\section{Distribution of the strongest single-trap current in a cycled cell}
\label{app:strongest}

Let $J$ be the largest current that any single oxide trap carries in a memory cell. When traps are scattered at random through a tunnel oxide with a uniform barrier, the probability that $J$ exceeds a value $i$ is
\begin{equation}
P(J>i)=1-\exp\left[-\frac{nA}{k}\,\operatorname{arccosh}\frac{I_m}{i}\right],
\qquad I_m\,\operatorname{sech}(kt)\le i\le I_m .
\label{eq:result}
\end{equation}
Here $n$ is the number of traps per unit volume, $A$ the cell area, $t$ the oxide thickness, $k$ the decay constant of the wave-function amplitude, and $I_m$ the current through a trap at mid-oxide. The derivation finds the current as a function of trap depth, inverts it to obtain the region in which a trap carries more than $i$, and counts the traps in that region.

\subsection{Premises and conventions}

The depth $x$ runs from the injecting electrode at $x=0$ to the collecting electrode at $x=t$. The elementary charge is $q>0$, and currents are magnitudes averaged over many electron passages. The premises are as follows.

\begin{enumerate}
\item The oxide is a planar slab of area $A$ and thickness $t$. At every depth the conduction-band edge lies the same energy $\phi$ above the energy at which electrons tunnel. The effective mass $m$ is also the same at every depth.
\item Each trap has one level, at the tunnelling energy, and holds at most one electron. At this energy the states of the injecting electrode are filled and those of the collecting electrode are empty.
\item The matrix element between a trap and an electrode is proportional to the decaying electrode wave function at the trap. The factor of proportionality and the electrode density of states are the same for all traps and for both electrodes.
\item Electrons pass from electrode to trap to electrode. There is no transfer between traps, and the charge on one trap leaves the rates of the others unchanged.
\item The number of traps in any part of the oxide of volume $V$ is a Poisson variable with mean $nV$. All cells have the same $n$, $A$, $t$, $k$ and $I_m$.
\end{enumerate}

Cycling enters through $n$, which is the trap density at the moment when the leakage is evaluated. A cell without traps is assigned $J=0$.

\subsection{Tunnelling rates}

For motion normal to the electrodes, the Schr\"odinger equation inside the barrier is
\begin{equation}
\frac{\hbar^2}{2m}\frac{d^2\psi}{dz^2}=\phi\,\psi ,
\end{equation}
where $z$ is the distance from the electrode. Its decaying solution is
\begin{equation}
\psi(z)=\psi(0)\,e^{-kz},\qquad k=\frac{\sqrt{2m\phi}}{\hbar}.
\label{eq:k}
\end{equation}
The constant $k$ thus belongs to the amplitude; the probability density decays with the constant $2k$.

By Fermi's golden rule, the transition rate is proportional to the squared matrix element. Premise 3 makes this square proportional to $e^{-2kz}$. With a common prefactor $\nu$, the rate $a$ at which an empty trap captures an electron and the rate $b$ at which a filled trap emits it are
\begin{equation}
a=\nu e^{-2kx},\qquad b=\nu e^{-2k(t-x)} .
\label{eq:rates}
\end{equation}
Capture comes from the injecting electrode, because the collecting electrode has no electrons at this energy. Emission goes to the collecting electrode, because the injecting electrode has no empty states there.

\subsection{Current through one trap}

Let $f$ be the probability that the trap is filled. Capture requires an empty trap and emission a filled one, so at time $s$
\begin{equation}
\frac{df}{ds}=a(1-f)-bf .
\end{equation}
For a trap that is empty at $s=0$ the solution is
\begin{equation}
f(s)=\frac{a}{a+b}\left[1-e^{-(a+b)s}\right],
\end{equation}
which tends to $a/(a+b)$. In this steady state the current is the charge times the emission rate times the occupation,
\begin{equation}
i=q\,b\,\frac{a}{a+b}=\frac{q\,ab}{a+b}.
\label{eq:series}
\end{equation}
Equivalently, $q/i=1/a+1/b$: the mean time per electron is the sum of the mean waiting times for capture and for emission.

Now measure depth from the middle of the oxide by setting $x=t/2+u$, with $-t/2\le u\le t/2$. The rates in \eqref{eq:rates} become
\begin{equation}
a=\nu e^{-kt}e^{-2ku},\qquad b=\nu e^{-kt}e^{2ku}.
\end{equation}
Their product and sum are
\begin{equation}
ab=\nu^2e^{-2kt},\qquad a+b=2\nu e^{-kt}\cosh(2ku).
\end{equation}
The product does not depend on $u$. Substitution into \eqref{eq:series} gives
\begin{equation}
i(u)=I_m\,\operatorname{sech}(2ku),\qquad I_m=\frac{q\nu}{2}\,e^{-kt}.
\label{eq:profile}
\end{equation}
Since $\cosh$ has its minimum at zero argument, the current is largest at mid-oxide, where the two rates are equal. It falls symmetrically on both sides and reaches $I_m\operatorname{sech}(kt)$ at the electrodes, where $|u|=t/2$.

\subsection{Region in which a trap carries more than a given current}

Take $i$ between $I_m\operatorname{sech}(kt)$ and $I_m$. By \eqref{eq:profile}, a trap at $u$ carries more than $i$ when
\begin{equation}
\cosh(2ku)<\frac{I_m}{i}.
\end{equation}
The function $\cosh$ is even and increases for positive argument, so this condition is the same as
\begin{equation}
|u|<\frac{1}{2k}\,\operatorname{arccosh}\frac{I_m}{i}.
\end{equation}
The traps in question therefore lie in a central layer of full width
\begin{equation}
w(i)=\frac1k\,\operatorname{arccosh}\frac{I_m}{i}.
\label{eq:width}
\end{equation}
The factor 2 in the decay of the probability density has cancelled against the two sides of the layer. The layer fits into the oxide when $w\le t$, that is, when $\operatorname{arccosh}(I_m/i)\le kt$. This is the lower limit on $i$ stated in \eqref{eq:result}.

\subsection{Counting the traps}

The strongest current exceeds $i$ if and only if the central layer contains at least one trap. The layer has volume $Aw(i)$, so by premise 5 its number of traps is Poisson distributed with mean
\begin{equation}
\mu(i)=nA\,w(i)=\lambda\,\operatorname{arccosh}\frac{I_m}{i},
\qquad \lambda=\frac{nA}{k}.
\label{eq:mu}
\end{equation}
A Poisson variable with mean $\mu$ is zero with probability $e^{-\mu}$. Hence
\begin{equation}
P(J>i)=1-e^{-\mu(i)},
\end{equation}
which is \eqref{eq:result}. The dimensionless number $\lambda$ is the mean number of traps in a layer one decay length $1/k$ thick.

The remaining ranges complete the distribution. No trap carries more than $I_m$, so $P(J>i)=0$ for $i\ge I_m$. For $0\le i<I_m\operatorname{sech}(kt)$ every trap in the oxide carries more than $i$, and
\begin{equation}
P(J>i)=1-e^{-nAt}.
\end{equation}
The two expressions agree at $i=I_m\operatorname{sech}(kt)$, where $\lambda\operatorname{arccosh}(I_m/i)=\lambda kt=nAt$. The missing probability $e^{-nAt}$ belongs to cells without traps.

\subsection{Density, quantiles and weak-current tail}

Within the range of \eqref{eq:result}, the derivative of the inverse hyperbolic cosine is
\begin{equation}
\frac{d}{di}\operatorname{arccosh}\frac{I_m}{i}
=-\frac{1}{i\sqrt{1-(i/I_m)^2}} .
\end{equation}
The probability density of $J$ is $-dP(J>i)/di$ with the sign that makes it positive,
\begin{equation}
p(i)=\frac{\lambda}{i\sqrt{1-(i/I_m)^2}}\,
\exp\left[-\lambda\operatorname{arccosh}\frac{I_m}{i}\right].
\label{eq:density}
\end{equation}
It diverges as $i$ approaches $I_m$, because the current profile is flat at its maximum: a small interval of current below $I_m$ corresponds to a comparatively wide interval of depth. The divergence is an inverse square root and is integrable.

The current that is exceeded with probability $p$ follows by solving \eqref{eq:result} for $i$:
\begin{equation}
i_p=I_m\,\operatorname{sech}\left[\frac{-\ln(1-p)}{\lambda}\right],
\qquad 0\le p\le 1-e^{-nAt}.
\end{equation}
In particular, when $nAt\ge\ln2$ the median is
\begin{equation}
i_{1/2}=I_m\,\operatorname{sech}\left(\frac{\ln 2}{\lambda}\right).
\label{eq:median}
\end{equation}

The identity $\operatorname{arccosh}y=\ln(y+\sqrt{y^2-1})$ for $y\ge1$ turns the exponential into a power. With $y=I_m/i$,
\begin{equation}
P(J\le i)=\left[\frac{i/I_m}{1+\sqrt{1-(i/I_m)^2}}\right]^{\lambda}.
\label{eq:power}
\end{equation}
The denominator lies between 1 and 2, so
\begin{equation}
\left(\frac{i}{2I_m}\right)^{\lambda}\le P(J\le i)\le\left(\frac{i}{I_m}\right)^{\lambda}.
\end{equation}
The fraction of cells whose strongest trap is weak thus follows a power law with exponent $\lambda$, up to a factor between $2^{-\lambda}$ and 1. Since $\lambda$ is proportional to $n$, doubling the trap density squares $P(J\le i)$.

\subsection{Many traps per cell}

Let $n$ grow while $A$, $k$ and $t$ stay fixed, so that $\lambda\to\infty$. For any fixed $i<I_m$ within the range, \eqref{eq:power} tends to zero: the strongest current approaches $I_m$. To find how fast, choose a fixed $s>0$ and define $\theta>0$ by
\begin{equation}
\operatorname{sech}\theta=1-\frac{s}{\lambda^2}.
\end{equation}
For large $\lambda$ the angle $\theta$ is small. The expansion $1-\operatorname{sech}\theta=\theta^2/2+O(\theta^4)$ then gives $\lambda\theta\to\sqrt{2s}$. Since $\theta$ eventually lies below $kt$, \eqref{eq:result} applies, and
\begin{equation}
P\left[\lambda^2\left(1-\frac{J}{I_m}\right)>s\right]=e^{-\lambda\theta}
\longrightarrow e^{-\sqrt{2s}} .
\end{equation}
The limit is a Weibull distribution of shape $1/2$. The relative distance of the strongest current from its upper bound therefore scales as $1/\lambda^2$, or as $1/n^2$.

The sum of all single-trap currents, $I_{\mathrm{tot}}$, behaves differently. A layer of thickness $du$ contains $nA\,du$ traps on average, each carrying $i(u)$. Adding the mean contributions gives
\begin{equation}
\langle I_{\mathrm{tot}}\rangle
=nA I_m\int_{-t/2}^{t/2}\operatorname{sech}(2ku)\,du
=2\lambda I_m\arctan\left[\tanh\frac{kt}{2}\right].
\label{eq:total}
\end{equation}
The integral follows from the antiderivative $\arctan(\tanh ku)/k$ of $\operatorname{sech}(2ku)$. The mean total leakage grows in proportion to $n$, while the strongest single-trap current remains bounded by $I_m$.

\subsection{Unequal prefactors}

Premise 3 sets the two prefactors equal. If they are instead $\nu_1$ for capture and $\nu_2$ for emission, the same algebra gives
\begin{equation}
i(u)=\frac{q\sqrt{\nu_1\nu_2}}{2}\,e^{-kt}\operatorname{sech}[2k(u-u_0)],
\qquad u_0=\frac{1}{4k}\ln\frac{\nu_1}{\nu_2}.
\end{equation}
The profile keeps its shape and shifts by $u_0$. If $2|u_0|<t$, the width in \eqref{eq:width} and the law \eqref{eq:result} remain, with $I_m$ now the current at $u=u_0$. The layer must still fit into the oxide, which changes the lower limit to
\begin{equation}
i\ge I_m\operatorname{sech}(kt-2k|u_0|).
\end{equation}
An example is a trap that can accept an electron of either spin when empty, with the same rate for each spin. Then $\nu_1=2\nu_2$, and the maximum moves by $\ln2/(4k)$ towards the collecting electrode.

\subsection{Numerical illustration: a heavily cycled array}

Consider a model array of 10⁶ planar cells, each with an oxide thickness of 7 nm and an area of 900 nm$^2$. The assumed trap density after cycling is 10¹⁹ cm$^{-3}$. The tunnelling parameters are an assumed barrier of 2.5 eV, an assumed effective mass of 0.4 free-electron masses, and an assumed common rate prefactor of 10¹³ s$^{-1}$. The results are those of this model.

Equation \eqref{eq:k} gives $k=$ 5.12 nm$^{-1}$, hence $kt=$ 35.9. The mid-oxide trap current from \eqref{eq:profile} is $I_m=$ 2.13 × 10⁻²² A, which corresponds to one electron every 751 s on average. A cell contains 63 traps on average, and $\lambda=$ 1.76.

First take the threshold $i=I_m/2$. The central layer is 0.257 nm wide and contains 2.31 traps on average. The probability that the strongest single-trap current exceeds this threshold is
\[
P(J>I_m/2)=1-\exp(-\lambda\operatorname{arccosh}2),
\]
with the value 0.901. From \eqref{eq:median}, the median strongest current is 0.927 times $I_m$.

The median strongest current, where a curve crosses the horizontal line, moves from 0.039 $I_m$ at the lowest trap density to 0.991 $I_m$ at the highest, while every curve falls to zero at the common bound $I_m$. The curves show $P(J>i)$ from \eqref{eq:result} against $i/I_m$ for four values of $n$, with the cell area, oxide thickness, barrier and effective mass held at the values above.

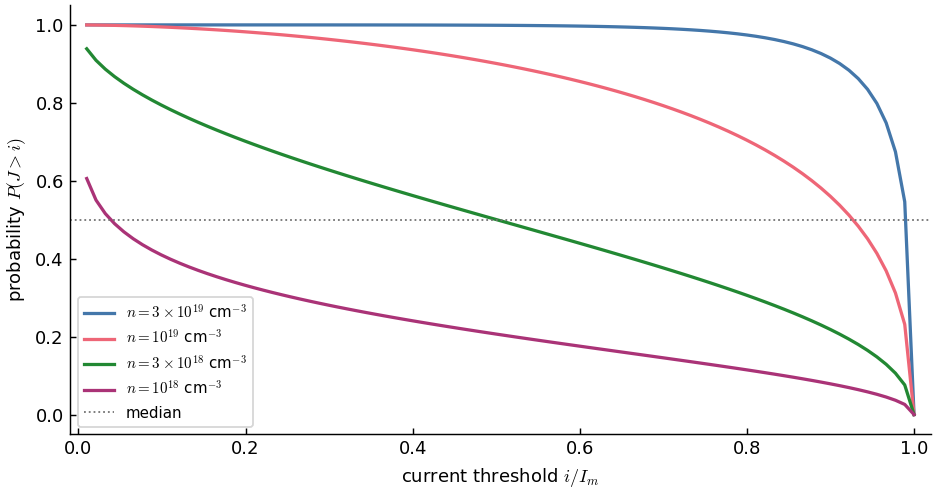

At the lower threshold $i=I_m/10$, which also lies within the range of \eqref{eq:result}, the fraction of cells with no stronger trap is 0.00520. The expected number of such cells in the array is 5200. Finally, \eqref{eq:total} gives a mean total trap current of 2.76 times $I_m$ per cell. This mean exceeds the largest current that any one trap can carry, so in this model the strongest trap alone does not account for the mean leakage.